# Width and mass from a staircase

Electrons are confined between two hard walls a distance $L$ apart and move freely in the other two directions. Their band is isotropic and parabolic, with effective mass $m$ in units of the electron mass $m_e$. Panel (a) shows the calculated density of states of one such well, per volume between the walls and with both spins counted. The dashed grey curve belongs to a bulk crystal with the same band.

Neither $L$ nor $m$ is given. Panel (b) maps two properties of the staircase for any choice of the pair: the height of a single step, and the length in energy of the first plateau above zero.

**Which well produced the staircase in panel (a)?**

- **A.** $L = 12.5$ nm, $m = 0.120$
- **B.** $L = 15.8$ nm, $m = 0.076$
- **C.** $L = 19.9$ nm, $m = 0.048$
- **D.** $L = 22.8$ nm, $m = 0.109$

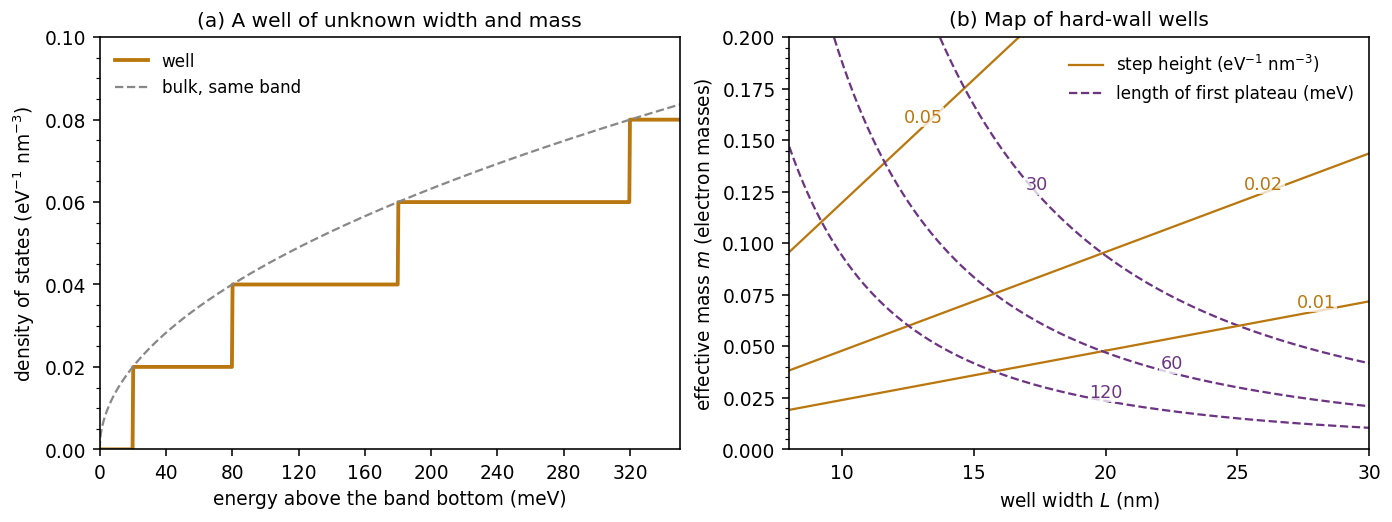

## Answer: B

Measure the first plateau in panel (a) from riser to riser, and its height from zero. Each reading selects one labelled curve in panel (b), and the two curves cross at well B.

One crossing is enough because the two readings depend on different combinations of the unknowns. The subband edges lie at $n^2E_1$, with $n = 1, 2, 3, \dots$ and $E_1 = \pi^2\hbar^2/(2m\,m_eL^2)$, so the first plateau has length $T = 3E_1$ and fixes $mL^2$. Each subband adds a step $g_0 = m\,m_e/(\pi\hbar^2L)$, which fixes $m/L$. In the product the mass cancels:

$$g_0T = \frac{3\pi}{2L^3}.$$

The width therefore follows from the area of the rectangle under the first plateau, with no knowledge of the material. Put in your two readings, with $T$ in eV, and you get $L^3 \approx 3930$ nm³, or $L \approx 15.8$ nm. The cube root is forgiving: a 10% error in the area shifts the width by only about 3%.

## Why the others fail

**A has the right edges but steps twice too high.** In panel (b) it lies on the same dashed curve as B, further up and to the left. You arrive there by taking the height of the second plateau, measured from zero, as one step. That height is the sum of two subbands.

**C also has the right edges, but its steps are half as high as those drawn.** It lies on the same dashed curve, down and to the right. Halving the step to count a single spin leads here, but the densities in both panels already include both spins. Wells A, B and C have the same $mL^2$, so all their risers stand at the same energies. A list of the edge energies alone could never separate them.

**D has the right step height but the wrong edges.** It shares a solid line with B. It results from taking the empty stretch between zero energy and the first riser as the first plateau. That stretch is $E_1$, whereas the plateau is $3E_1$. In well D the first riser would stand at about 7 meV.

The grey curve gives an independent check, since it contains the mass but not the width: at fixed energy it scales as $m^{3/2}$. Mass A would double it and mass C would halve it. Mass D would raise it by a factor of about 1.7, so that it would leave the top of panel (a) before the third riser. Only mass B leaves it passing through the upper corners of the risers as drawn.